# Extrapolating the density between geometries: how many past steps should I use?

## Question

I am setting up Born–Oppenheimer molecular dynamics for crystalline silicon with a time step of 2 fs, and the motion I care about is the optical phonon. At each new geometry the self-consistent field (SCF) iteration needs a starting density. I would like to build it from the last $K$ densities with the rule

$$P_{n+1}\approx\sum_{m=1}^{K}(-1)^{m+1}\binom{K}{m}P_{n+1-m}.$$

Where do the binomial weights come from, and how far is this guess from the self-consistent density? My stored densities also carry a convergence error, because each SCF run stops at a finite tolerance. Does that error limit the useful $K$? If it does, how do I find the best $K$ for my phonon and my time step?

## Answer

The guess has two errors. For a density that responds linearly to a harmonic vibration, the truncation error falls geometrically with $K$ if a period contains more than six steps. The error passed on from the stored densities grows with $K$ in the worst case, and also in the rms sense if their errors are independent from step to step. Problems 1 to 6 derive both errors and their balance, and Problem 7 applies the result to your phonon.

**Conventions.** The nuclei follow a prescribed trajectory, sampled at equally spaced times $t_j=j\,\Delta t$. The symbol $P(t)$ denotes the self-consistent density on a fixed grid, or the density matrix in a fixed orthonormal basis, and $P_j=P(t_j)$. In either case $P$ is a vector in a real linear space with an inner product $\langle X,Y\rangle$ and norm $\lVert X\rVert=\langle X,X\rangle^{1/2}$. The guess for step $n+1$ is called $G_{n+1}$. The integer $K\ge1$ counts the stored steps, so $K=1$ means reusing the last density.

The backward difference is $\nabla P_j=P_j-P_{j-1}$. Writing $\nabla=1-S$, where $S$ shifts the index back by one, the binomial theorem gives

$$\nabla^K P_{n+1}=\sum_{m=0}^{K}(-1)^m\binom{K}{m}P_{n+1-m}.\tag{1}$$

In Problems 1 to 3 the stored densities are taken to be free of convergence error.

### Problem 1. The weights

*Pass a polynomial of degree at most $K-1$ through the last $K$ densities and evaluate it at $t_{n+1}$. Show that the guess has the right electron number.*

**Solution.** Through $K$ values at distinct times there passes one such polynomial $p(t)$, component by component. A backward difference cancels the highest power of a polynomial, so it lowers the degree by one and sends a constant to zero. Hence $\nabla^Kp=0$.

Apply (1) to $p$. The term $m=0$ is the wanted value $p(t_{n+1})=G_{n+1}$, and in the other terms $p$ equals the stored densities. Solving for the term $m=0$ gives

$$G_{n+1}=\sum_{m=1}^{K}c_mP_{n+1-m},\qquad c_m=(-1)^{m+1}\binom{K}{m}.\tag{2}$$

The weights are $(1)$ for $K=1$, $(2,-1)$ for $K=2$, $(3,-3,1)$ for $K=3$ and $(4,-6,4,-1)$ for $K=4$. Their generating function is

$$\sum_{m=1}^{K}c_mx^m=1-(1-x)^K.\tag{3}$$

At $x=1$ this says that the weights sum to 1. The electron number is a linear function of $P$, so if each stored density holds $N$ electrons, the guess holds $N$ electrons too.

### Problem 2. The truncation error

*Let $P(t)$ have $K+4$ continuous derivatives. Express the error of the guess through the derivative $P^{(K)}=d^KP/dt^K$.*

**Solution.** Comparing (1) and (2) shows that the error is a $K$-th difference:

$$P_{n+1}-G_{n+1}=\nabla^KP_{n+1}.\tag{4}$$

One difference is an integral of the first derivative,

$$P(t)-P(t-\Delta t)=\int_0^{\Delta t}P'(t-s)\,ds.$$

Applying this $K$ times gives

$$\nabla^KP_{n+1}=\int_0^{\Delta t}\!\!\cdots\!\int_0^{\Delta t}P^{(K)}(t_{n+1}-s_1-\dots-s_K)\,ds_1\cdots ds_K.\tag{5}$$

The domain of integration has volume $\Delta t^K$. The error is therefore $\Delta t^K$ times an average of $P^{(K)}$ over the last $K$ intervals, and its norm is at most $\Delta t^K\max\lVert P^{(K)}\rVert$, with the maximum taken over those intervals.

To find the leading terms, expand the integrand about the midpoint $t_*=t_{n+1}-K\Delta t/2$. The offset from $t_*$ is a sum of $K$ independent variables, each uniform between $-\Delta t/2$ and $\Delta t/2$. Its odd moments vanish and its mean square is $K\Delta t^2/12$. Taylor's theorem then gives, at fixed $K$,

$$P_{n+1}-G_{n+1}=\Delta t^K\left[P^{(K)}(t_*)+\frac{K\Delta t^2}{24}P^{(K+2)}(t_*)+O(\Delta t^4)\right].\tag{6}$$

The leading error is $\Delta t^K\,d^KP/dt^K$.

### Problem 3. One vibrational mode

*A normal coordinate moves as $u=u_0\cos\psi$, with phase $\psi=\omega t+\varphi$. Find the relative error of the guess (a) if the density is linear in $u$, and (b) if it also has a quadratic term.*

**Solution.** (a) The density is $P=P_{\rm s}+A\cos\psi$, with a static part $P_{\rm s}$ that every difference removes. Averaged over a uniformly distributed phase $\varphi$, the oscillating part has the root-mean-square (rms) size $a=\lVert A\rVert/\sqrt2$.

Let $\theta=\omega\Delta t$ be the phase advance per step, with $0<\theta\le\pi$. A backward difference multiplies $e^{i\psi}$ by

$$1-e^{-i\theta}=2i\sin(\theta/2)\,e^{-i\theta/2}=q\,e^{i(\pi-\theta)/2},\qquad q=2\sin\frac{\omega\Delta t}{2}.$$

Raising this factor to the power $K$ and taking the real part gives

$$\nabla^KP_{n+1}=q^KA\cos\!\left(\psi_{n+1}+\frac{K(\pi-\theta)}{2}\right).\tag{7}$$

The error oscillates at the frequency of the mode, with a shifted phase. Its rms size $T_K$, relative to the oscillating part of the density, is

$$\frac{T_K}{a}=q^K=\left(2\sin\frac{\omega\Delta t}{2}\right)^K.\tag{8}$$

For small $\theta$ this is $\theta^K(1-K\theta^2/24+\dots)$, in agreement with (6).

Each additional stored step multiplies the truncation error by $q$. The condition $q<1$ is equivalent to $\theta<\pi/3$, so raising $K$ reduces this error when a period contains more than six steps. For $\pi/3<\theta\le\pi$, raising $K$ increases it.

(b) Write $P=P_{\rm eq}+uP_u+\tfrac12u^2P_{uu}$, with constant vectors $P_{\rm eq}$, $P_u$ and $P_{uu}$. Since $\cos^2\psi=(1+\cos2\psi)/2$, the quadratic term adds a constant and a second harmonic $A_2\cos2\psi$, where $A_2=u_0^2P_{uu}/4$.

Equation (7) applies to that harmonic with $\theta$ replaced by $2\theta$. The product of two different harmonics averages to zero over the phase, so the mean squares add:

$$T_K^2=a^2q^{2K}+a_2^2\,q_2^{2K},\qquad q_2=2\sin\theta,\qquad a_2=\frac{\lVert A_2\rVert}{\sqrt2}.\tag{9}$$

The ratio of the second contribution to the first, taken as rms sizes, is $(a_2/a)\,[2\cos(\theta/2)]^K$. For $\theta<\pi/3$ the bracket exceeds 1, so the share of the second harmonic grows with $K$.

### Problem 4. Amplification of SCF noise

*The stored densities are now $P_j+\eta_j$, where $\eta_j$ is the error left by the SCF run at step $j$. How large is their contribution to the guess (a) in the worst case with $\lVert\eta_j\rVert\le\eta_{\max}$, and (b) in the rms sense for independent errors?*

**Solution.** The rule (2) is linear, so the total error of the guess is

$$e_{n+1}=G_{n+1}-P_{n+1}=-\nabla^KP_{n+1}+\xi_{n+1},\qquad \xi_{n+1}=\sum_{m=1}^{K}c_m\eta_{n+1-m}.\tag{10}$$

(a) The binomial coefficients from $m=0$ to $K$ sum to $2^K$, and the term $m=0$ is absent from $\xi$. The triangle inequality gives

$$\lVert\xi_{n+1}\rVert\le\eta_{\max}\sum_{m=1}^{K}\binom{K}{m}=(2^K-1)\,\eta_{\max}.\tag{11}$$

The bound is reached when the errors are one fixed vector of norm $\eta_{\max}$ with a sign that alternates from step to step. Those signs cancel the alternating signs of the weights.

(b) Assume that the $\eta_j$ have zero mean and a common rms norm $\sigma$, and that they are independent of one another and of the phase of the vibration. With an overbar for the average,

$$\overline{\langle\eta_j,\eta_l\rangle}=\sigma^2\delta_{jl}.$$

This premise concerns different time steps and leaves the correlations between grid points within one step free. The cross terms in $\lVert\xi\rVert^2$ average to zero, which leaves $\sigma^2\sum_m c_m^2$.

Comparing the coefficients of $x^K$ on the two sides of $(1+x)^K(1+x)^K=(1+x)^{2K}$ gives $\sum_{m=0}^K\binom Km^2=\binom{2K}K$. Removing the term $m=0$, we obtain

$$\xi_{\rm rms}=g_K\,\sigma,\qquad g_K=\sqrt{\binom{2K}{K}-1}.\tag{12}$$

By Stirling's formula $\binom{2K}{K}\sim4^K/\sqrt{\pi K}$, so $g_K\sim2^K/(\pi K)^{1/4}$ for large $K$. In that limit each further stored step doubles both the worst-case noise and the rms noise.

### Problem 5. The optimal number of steps

*For the linear mode of Problem 3(a) with $0<q<1$ and the independent noise of Problem 4(b), find the $K$ that minimises the rms error of the guess. How do this $K$ and the smallest error behave as the noise tends to zero?*

**Solution.** The noise has zero mean and is independent of the phase, so the two terms of (10) add in the mean square. With the relative noise $\varepsilon=\sigma/a>0$, the rms error $E_K$ obeys

$$\frac{E_K^2}{a^2}=q^{2K}+\varepsilon^2\left[\binom{2K}{K}-1\right].\tag{13}$$

Because $K$ is an integer, we compare neighbouring values. From

$$\binom{2K+2}{K+1}=\frac{4K+2}{K+1}\binom{2K}{K}$$

it follows that

$$\frac{E_{K+1}^2-E_K^2}{a^2}=\varepsilon^2D_K-q^{2K}(1-q^2),\qquad D_K=\frac{3K+1}{K+1}\binom{2K}{K}.\tag{14}$$

Both factors of $D_K$ increase with $K$, and $D_K$ is unbounded. The subtracted term decreases with $K$. The difference (14) therefore increases strictly and changes sign at most once, so a local minimum of $E_K$ is the global minimum. This argument also covers (9) when $q_2<1$, because the second harmonic adds another decreasing term to the subtracted part.

Setting (14) to zero shows that $K+1$ steps are better than $K$ steps when $\varepsilon$ lies below the threshold

$$\varepsilon_K=q^K\sqrt{\frac{1-q^2}{D_K}}.\tag{15}$$

These thresholds decrease with $K$, which gives the rule

$$\boxed{K_{\rm opt}=\text{the smallest }K\ge1\text{ for which }\varepsilon_K\le\varepsilon.}\tag{16}$$

At $\varepsilon=\varepsilon_K$ the orders $K$ and $K+1$ tie.

For large $K$, Stirling's formula turns (15) into

$$\varepsilon_K\sim\left(\frac q2\right)^K(\pi K)^{1/4}\sqrt{\frac{1-q^2}{3}}.$$

The ratio of successive thresholds thus tends to $2/q$, and as $\varepsilon\to0$

$$K_{\rm opt}\sim\frac{\ln(1/\varepsilon)}{\ln(2/q)}.\tag{17}$$

To bound the smallest error, let $K=K_{\rm opt}\ge2$, so that $\varepsilon<\varepsilon_{K-1}$. The central binomial coefficient at least doubles from one order to the next, which implies $D_{K-1}\ge\frac{1}{2}\binom{2K}{K}$. The noise term of (13) is then below $2q^{2K-2}(1-q^2)$, and

$$q^{K}\le\frac{E_{K}}{a}<\sqrt{2}q^{K-1}.$$

Taking logarithms and inserting (17) gives

$$\lim_{\varepsilon\to0}\frac{\ln(E_{K_{\rm opt}}/a)}{\ln\varepsilon}=\gamma,\qquad\gamma=\frac{\ln(1/q)}{\ln(2/q)}<1.\tag{18}$$

A tighter SCF tolerance therefore improves the best guess, but the ratio $E_{K_{\rm opt}}/\sigma$, which the next SCF run has to remove, grows without bound as $\varepsilon\to0$.

### Problem 6. Errors inherited from the guess

*Drop the independence premise. Assume instead that each SCF run shrinks the error of its starting density by a fixed factor or better, $\lVert\eta_{n+1}\rVert\le\lambda\lVert e_{n+1}\rVert$ with $0<\lambda<1$. If the truncation error has norm at most $T$ at every step, which $\lambda$ guarantees that the errors stay bounded?*

**Solution.** Suppose that the last $K$ stored errors have norms at most $B$. Equations (10) and (11) give

$$\lVert\eta_{n+1}\rVert\le\lambda\left[T+(2^K-1)B\right].$$

Now impose

$$\lambda\,(2^K-1)<1.\tag{19}$$

The right-hand side of the preceding inequality is then at most $B$ for any $B\ge\lambda T/[1-\lambda(2^K-1)]$. Choose such a $B$ that also bounds the $K$ initial errors. By induction it bounds all later ones.

To see that the limit on $\lambda$ cannot be raised, take nuclei at rest and an SCF run that overshoots the solution, $\eta_{n+1}=-\lambda e_{n+1}$. Insert $\eta_j=z^jv$ with a fixed vector $v$. Equation (3) with $x=1/z$ gives $1=-\lambda[1-(1-1/z)^K]$, which has the real root

$$z=-\frac{1}{(1+1/\lambda)^{1/K}-1}.\tag{20}$$

If $\lambda(2^K-1)>1$, then $1+1/\lambda<2^K$, the denominator is below 1, and $|z|>1$. The error then alternates in sign and grows geometrically.

### Problem 7. The optical phonon of silicon

*Take $\Delta t$ = 2 fs and the transverse optical wavenumber of Si, $\tilde\nu$ = 517 cm⁻¹ (compiled value, Ioffe Institute). Model the density as a single harmonic at this frequency, with independent SCF noise of assumed relative size $\varepsilon$ = 3 × 10⁻⁵.*

*(a) Find the factor $q$. (b) Find the optimal $K$ and the error of the guess. (c) Test that order against condition (19). (d) Repeat (b) with a second harmonic of assumed relative size $a_2/a$ = 0.1.*

**Solution.** (a) With $c$ the speed of light, the angular frequency is $\omega=2\pi c\tilde\nu$. The period is 64.5 fs, or 32.3 time steps, which is more than the six required by Problem 3. The phase advance per step is $\theta$ = 0.1948 rad, and $q=2\sin(\theta/2)$ = 0.1945.

(b) Equations (8), (12), (13) and (15) give the following values. The column $E_K/a$ depends on the assumed noise and is a result of the model.

| $K$ | truncation $q^K$ | rms noise gain $g_K$ | total $E_K/a$ | threshold $\varepsilon_K$ |
|---|---|---|---|---|
| 1 | 0.194 | 1 | 0.194 | 0.0954 |
| 2 | 0.0378 | 2.24 | 0.0378 | 0.00991 |
| 3 | 0.00735 | 4.36 | 0.00735 | 0.00102 |
| 4 | 0.00143 | 8.31 | 0.00145 | 1.04 × 10⁻⁴ |
| 5 | 2.78 × 10⁻⁴ | 15.8 | 5.51 × 10⁻⁴ | 1.05 × 10⁻⁵ |
| 6 | 5.41 × 10⁻⁵ | 30.4 | 9.13 × 10⁻⁴ | 1.06 × 10⁻⁶ |
| 7 | 1.05 × 10⁻⁵ | 58.6 | 0.00176 | 1.06 × 10⁻⁷ |

The assumed noise lies between $\varepsilon_5$ and $\varepsilon_4$, so rule (16) selects $K_{\rm opt}=5$. In terms of the stored densities $\tilde P_j=P_j+\eta_j$, the best guess is

$$G_{n+1}=5\tilde P_n-10\tilde P_{n-1}+10\tilde P_{n-2}-5\tilde P_{n-3}+\tilde P_{n-4}.$$

Its rms error is 5.51 × 10⁻⁴ of the oscillating part of the density. That is smaller by a factor of 353 than the error from reusing the last density. Seven stored steps give a worse guess than four.

The balance in (13) is plotted against $K$ for $q$ = 0.1945 and the assumed $\varepsilon$ = 3 × 10⁻⁵, with points at the integer orders and curves that continue the formulas between them. Each further stored step multiplies the truncation error $q^K$ by $q$ and roughly doubles the noise $\varepsilon g_K$. The two cross between $K=4$ and $K=5$, so the total $E_K/a$ falls steeply with the truncation error, is smallest at $K=5$, and then rises more slowly with the noise.

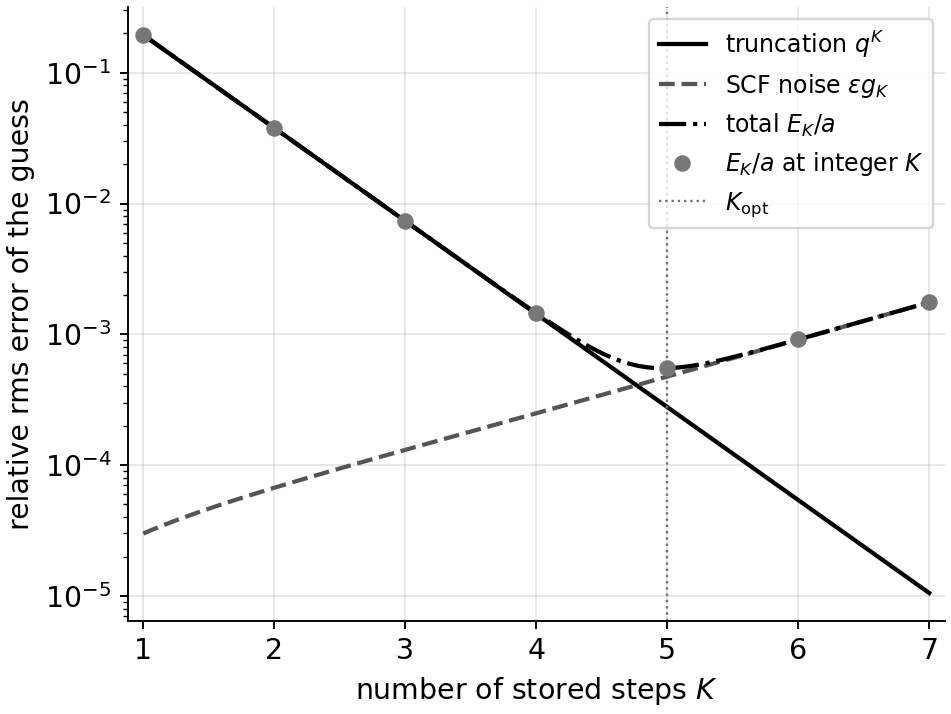

For another noise level, read $K_{\rm opt}$ from the last column. Successive thresholds differ by about a factor of ten: $\varepsilon_4/\varepsilon_5$ = 9.88, and the limiting ratio is $2/q$ = 10.3. For this phonon and time step, each tenfold reduction of the SCF noise therefore raises the optimal order by about one. The exponent in (18) is $\gamma$ = 0.703.

(c) For $K=5$ the worst-case gain is $2^K-1$ = 31, so (19) requires $1/\lambda$ > 31. Bringing the error from $E_5$ down to $\sigma$ takes a reduction by a factor of 18.4, which is less than 31. An SCF run that applied this fixed reduction at every step would fall outside the guarantee of Problem 6. In the overshooting case, (20) gives an error that grows by a factor $|z|$ = 1.24 per step. If the SCF errors are inherited from the guess, a reduction by a factor of more than 31 at each step keeps them bounded.

(d) The second harmonic has $q_2=2\sin\theta$ = 0.387, which is below 1. Its truncation error exceeds that of the fundamental when

$$K>\frac{\ln(a/a_2)}{\ln[2\cos(\theta/2)]}.$$

The right-hand side equals 3.34, so this holds from $K=4$ on. Adding the noise term to (9) gives $E_K/a$ = 0.00103 for $K=5$, 9.73 × 10⁻⁴ for $K=6$ and 0.00176 for $K=7$. The middle value is the smallest, and by Problem 5 this local minimum is the global one. At the assumed noise level, the optimum is thus $K=5$ for the model with a linear density response and $K=6$ for the model with the assumed second harmonic.